# Sum rules for the number of $N$-electron spin eigenfunctions

## Question

I am modelling a Cu²⁺ hexamer as six spins $1/2$. Coupling them one at a time gives 5, 9, 5 and 1 multiplets with $S=0,1,2,3$. Counted with their degeneracies they make 64 states, their plain sum is 20, and the sum of their squares is 132.

What are these three sums for general $N$, and how does one prove them? Also, at high temperature, which total spin is the most probable, and what is the mean of $S(S+1)$?

## Answer

Set $\hbar=1$ and put $N\ge1$ electrons into $N$ orthonormal orbitals, one in each. The $2^N$ determinants $a^\dagger_{1\sigma_1}\cdots a^\dagger_{N\sigma_N}|0\rangle$ are orthonormal, and the total spin acts on them as on the product states of $N$ spins $1/2$.

By the theory of angular momentum, this space is a direct sum of multiplets. A multiplet of spin $S$ contains one state for each eigenvalue $M=-S,\dots,S$ of $S_z$. Let $f(N,S)$ be the number of multiplets of spin $S$, which is also the number of independent spin eigenfunctions with given $S$ and $M$. Sums over $S$ run in unit steps from $S_0$ to $N/2$, where $S_0=0$ for even $N$ and $S_0=1/2$ for odd $N$.

The sum rules are

$$\sum_S(2S+1)f(N,S)=2^N,\tag{1}$$

$$\sum_S f(N,S)=\binom{N}{\lfloor N/2\rfloor},\tag{2}$$

$$\sum_S f(N,S)^2=\frac{(2N)!}{N!\,(N+1)!}.\tag{3}$$

If all $2^N$ states are equally likely, spin $S$ has the weight $w_S=(2S+1)f(N,S)/2^N$. For every $N$,

$$\langle S(S+1)\rangle=\sum_S S(S+1)\,w_S=\frac{3N}{4}.\tag{4}$$

The most probable spin $S_*$ (the smaller one in case of a tie) satisfies

$$\frac{S_*}{\sqrt{N/2}}\to1\qquad(N\to\infty).\tag{5}$$

### Route 1: counting states of given $M$

A product state with projection $M$ has $N/2-M$ spins down, so there are $n(M)=\binom{N}{N/2-M}$ such states. Binomial coefficients with a lower index out of range are zero. Each multiplet with $S\ge|M|$ supplies one state of projection $M$, so

$$n(M)=\sum_{S\ge|M|}f(N,S).\tag{6}$$

Subtracting this equation at $M=S+1$ from the same equation at $M=S$ gives

$$f(N,S)=n(S)-n(S+1)=\frac{2S+1}{N+1}\binom{N+1}{N/2-S}.\tag{7}$$

**Number of states.** Sum (6) over all $M$. Each multiplet is counted $2S+1$ times on the right, and the binomial theorem gives $2^N$ on the left. This is (1).

**Number of multiplets.** Put $M=S_0$ in (6). The sum then covers every $S$, and $N/2-S_0=\lfloor N/2\rfloor$. This is (2).

**Sum of squares.** Define $b_k=\binom Nk-\binom N{k-1}$ for $k=0,\dots,N+1$. By (7), the $b_k$ with $k\le\lfloor N/2\rfloor$ are the multiplicities, with $k=N/2-S$. Since $b_{N+1-k}=-b_k$, the remaining terms repeat them with the opposite sign, apart from a vanishing middle term when $N$ is odd. Therefore

$$\sum_S f^2=\frac12\sum_{k=0}^{N+1}b_k^2=\sum_k\binom Nk^2-\sum_k\binom Nk\binom N{k-1}.$$

Vandermonde's identity evaluates both sums:

$$\sum_S f^2=\binom{2N}{N}-\binom{2N}{N+1}=\frac1{N+1}\binom{2N}{N}.$$

This is (3).

**Mean of $S(S+1)$.** Within one multiplet, $\sum_M M^2=S(S+1)(2S+1)/3$. Multiplying (6) by $M^2/2^N$ and summing over $M$ therefore gives $\langle M^2\rangle=\langle S(S+1)\rangle/3$. With all product states equally likely, $M$ is a sum of $N$ independent variables $\pm1/2$, each of mean zero and variance $1/4$. Hence $\langle M^2\rangle=N/4$, and (4) follows.

**Peak.** For $S<N/2$, write $x=2S+2$. Equation (7) gives

$$\frac{w_{S+1}}{w_S}=\frac{(x+1)^2(N+2-x)}{(x-1)^2(N+2+x)}.$$

The numerator minus the denominator is $2x(2N+3-x^2)$. With $r=\sqrt{N/2+3/4}$, the weight thus rises from $S$ to $S+1$ if $S+1<r$, stays level if $S+1=r$, and falls if $S+1>r$. So $S_*$ is the smallest allowed spin with $S+1\ge r$, and

$$r-1\le S_*<r.\tag{8}$$

Because $0<r-\sqrt{N/2}<1$, the peak lies less than one unit from $\sqrt{N/2}$ for every $N$. This proves (5).

### Route 2: characters of rotations

Take the trace of the rotation operator $e^{2i\theta S_z}$. On one multiplet it is a geometric series, the character

$$\chi_S(\theta)=\frac{\sin[(2S+1)\theta]}{\sin\theta}.$$

On the whole space the operator is a tensor product of $N$ one-spin rotations, each with trace $2\cos\theta$. A trace is independent of the basis, so

$$(2\cos\theta)^N=\sum_S f(N,S)\,\chi_S(\theta).\tag{9}$$

The orthogonality of the sine functions on $[0,\pi]$ reads

$$\frac2\pi\int_0^\pi\chi_S\,\chi_{S'}\sin^2\theta\,d\theta=\delta_{SS'}.\tag{10}$$

We also need the Wallis integrals

$$I_m=\frac1\pi\int_0^\pi(2\cos\theta)^{2m}\,d\theta=\frac{(2m)!}{(m!)^2}.$$

Their values follow from $I_0=1$ and the recursion $I_{m+1}=2(2m+1)I_m/(m+1)$, obtained by integrating by parts.

**Number of states and mean of $S(S+1)$.** Expand both sides of (9) about $\theta=0$:

$$2^N\left[1-\tfrac12N\theta^2+\dots\right]=\sum_S(2S+1)f\left[1-\tfrac23S(S+1)\theta^2+\dots\right].$$

The constant terms give (1). The $\theta^2$ terms give $\tfrac23\langle S(S+1)\rangle=N/2$, which is (4).

**Number of multiplets.** The characters obey $\chi_{S+1}-\chi_S=2\cos[(2S+2)\theta]$.

For even $N$ the spins are integers. The difference integrates to zero over $[0,\pi]$ and $\chi_0=1$, so $\frac1\pi\int_0^\pi\chi_S\,d\theta=1$ for each $S$. Integrating (9) gives $\sum_S f=I_{N/2}=\binom{N}{N/2}$.

For odd $N$ the spins are half-integers. The difference is orthogonal to $\cos\theta$ and $\chi_{1/2}=2\cos\theta$, so $\frac1\pi\int_0^\pi\chi_S\cos\theta\,d\theta=1$ for each $S$. Multiplying (9) by $\cos\theta$ and integrating gives $\sum_S f=\tfrac12I_{(N+1)/2}=\binom{N}{(N-1)/2}$.

The two cases together are (2).

**Sum of squares.** Square (9), apply (10), and use $\sin^2\theta=1-\tfrac14(2\cos\theta)^2$:

$$\sum_S f^2=\frac2\pi\int_0^\pi(2\cos\theta)^{2N}\sin^2\theta\,d\theta=2I_N-\tfrac12I_{N+1}=\frac{I_N}{N+1}.$$

This is (3).

**Peak.** Project (9) onto $\chi_S$ with (10), and write $D=2S+1$. Since $2S$ and $N$ have the same parity, the integrand is symmetric about $\pi/2$, and

$$w_S=\frac{4D}{\pi}\int_0^{\pi/2}u(\theta)\sin(D\theta)\,d\theta,\qquad u=\sin\theta\cos^N\theta.\tag{11}$$

Substitute $\theta=t/\sqrt N$ and $D=y\sqrt N$. The function $\sqrt N\,u$ tends to $te^{-t^2/2}$. It is also bounded by this limit, because $\sin\theta\le\theta$ and $\cos\theta\le e^{-\theta^2/2}$ on $[0,\pi/2]$. Dominated convergence then gives, uniformly for bounded $y$,

$$\sqrt N\,w_S\to\frac{4y}{\pi}\int_0^\infty te^{-t^2/2}\sin(yt)\,dt=\sqrt{\frac8\pi}\;y^2e^{-y^2/2}.$$

The limit has a single maximum, of height 1.17, at $y=\sqrt2$.

To exclude a higher peak at large $y$, integrate (11) by parts twice. For $N\ge2$ the boundary terms vanish, leaving

$$w_S=-\frac{4}{\pi D}\int_0^{\pi/2}u''\sin(D\theta)\,d\theta,$$

$$u''=N(N-1)\sin^3\theta\cos^{N-2}\theta-(3N+1)\sin\theta\cos^N\theta.$$

Integrating the two terms of $u''$ separately shows that $\int_0^{\pi/2}|u''|\,d\theta\le(5N+1)/(N+1)<5$. Hence $\sqrt N\,w_S<20/(\pi y)$, which for $y\ge6$ is at most 1.06, below the maximum just found.

The allowed values of $y$ have spacing $2/\sqrt N\to0$, so $(2S_*+1)/\sqrt N\to\sqrt2$. This proves (5).

How close to the limiting shape is the distribution at finite $N$? The plot shows $\sqrt N\,w_S$ from (7) against $y$ for $N=6$ and $N=600$, together with the limit $\sqrt{8/\pi}\,y^2e^{-y^2/2}$. The four weights of the hexamer already follow the curve roughly, while those of 600 spins lie closely along it and peak next to $y=\sqrt2$.

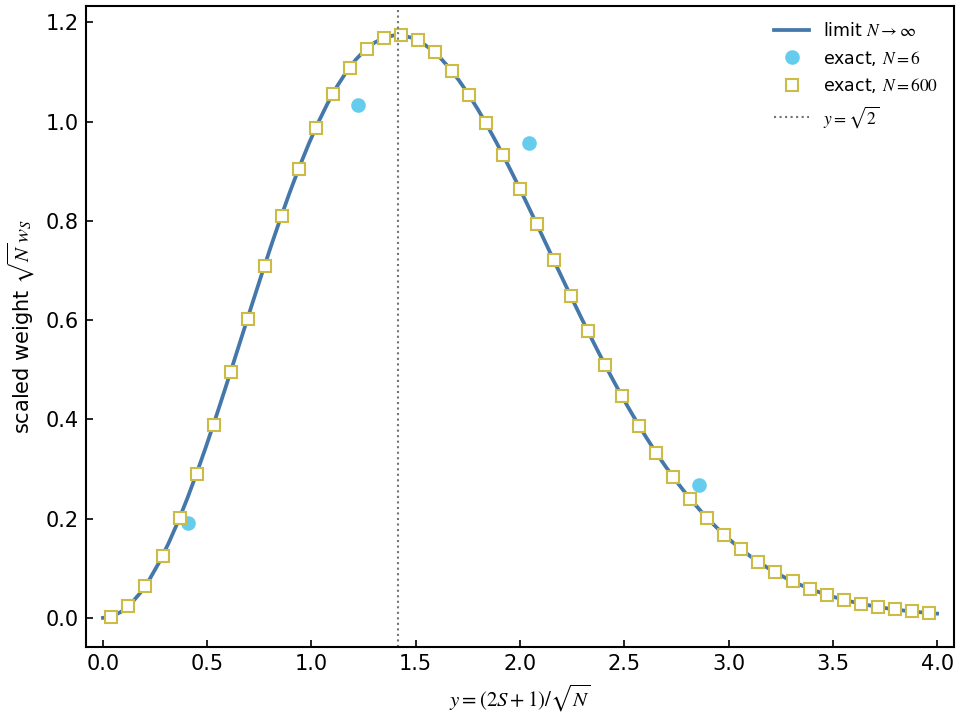

### The hexamer at high temperature

For $N=6$, equation (7) gives:

| $S$ | $f(6,S)$ | $(2S+1)f$ | $w_S$ |
|---|---|---|---|
| 0 | 5 | 5 | 0.078 |
| 1 | 9 | 27 | 0.422 |
| 2 | 5 | 25 | 0.391 |
| 3 | 1 | 7 | 0.109 |

Let the model Hamiltonian commute with all three components of the total spin. By Schur's lemma it consists of one Hermitian $f\times f$ block for each $S$, repeated $2S+1$ times. Rule (1) counts its 64 states, and rule (2) allows at most 20 distinct energies. Rule (3) says that 132 real parameters specify the most general such Hamiltonian.

Suppose all energies lie between $0$ and $W$. Each Boltzmann factor then lies between $e^{-W/k_BT}$ and $1$, so the thermal probability $p_S$ of spin $S$ obeys

$$e^{-W/k_BT}\le p_S/w_S\le e^{W/k_BT}.$$

Thus $p_S\to w_S$ as $T\to\infty$. For an assumed spread $W/k_B$ of 10 K at 300 K, each $p_S$ of the model is within a factor of 1.034 of the tabulated weight.

In the high-temperature limit the most probable spin is 1, compared with a value of 1.73 for $\sqrt{N/2}$. For 600 spins, (8) gives 17, compared with 17.3.

The hexamer's mean of $S(S+1)$ is 4.5. With an assumed isotropic $g$ factor of 2, the model's root-mean-square moment $g\mu_B\sqrt{\langle S(S+1)\rangle}$ is 4.24 $\mu_B$. By (4), its square equals the sum of the squared moments of six separate spins $1/2$.

### What each route assumes

**Both routes** assume the full product space of $N$ spins $1/2$ and its decomposition into multiplets. For electrons this means a fixed set of singly occupied orthonormal orbitals, and for the hexamer it means one spin $1/2$ on each ion. Rules (1)–(3) involve neither a Hamiltonian nor a temperature. Results (4) and (5) add the premise that all states are equally likely, which is the limit $W/k_BT\to0$ of the thermal distribution.

**Route 1** uses the fact that each multiplet contains each of its $M$ values once, and that two states per site make $n(M)$ a binomial coefficient. Its tools are finite sums: the binomial theorem, Vandermonde's identity and the addition of variances. It passes through the closed form (7) and locates the peak at every finite $N$.

**Route 2** uses the fact that a rotation acts on all spins alike, so that its trace factorises, together with the orthogonality (10) of the characters. It obtains (1)–(4) for every $N$ without the closed form (7). For the peak it takes $N\to\infty$ at fixed $(2S+1)/\sqrt N$, which yields the limiting shape of the distribution as well as the position of its maximum.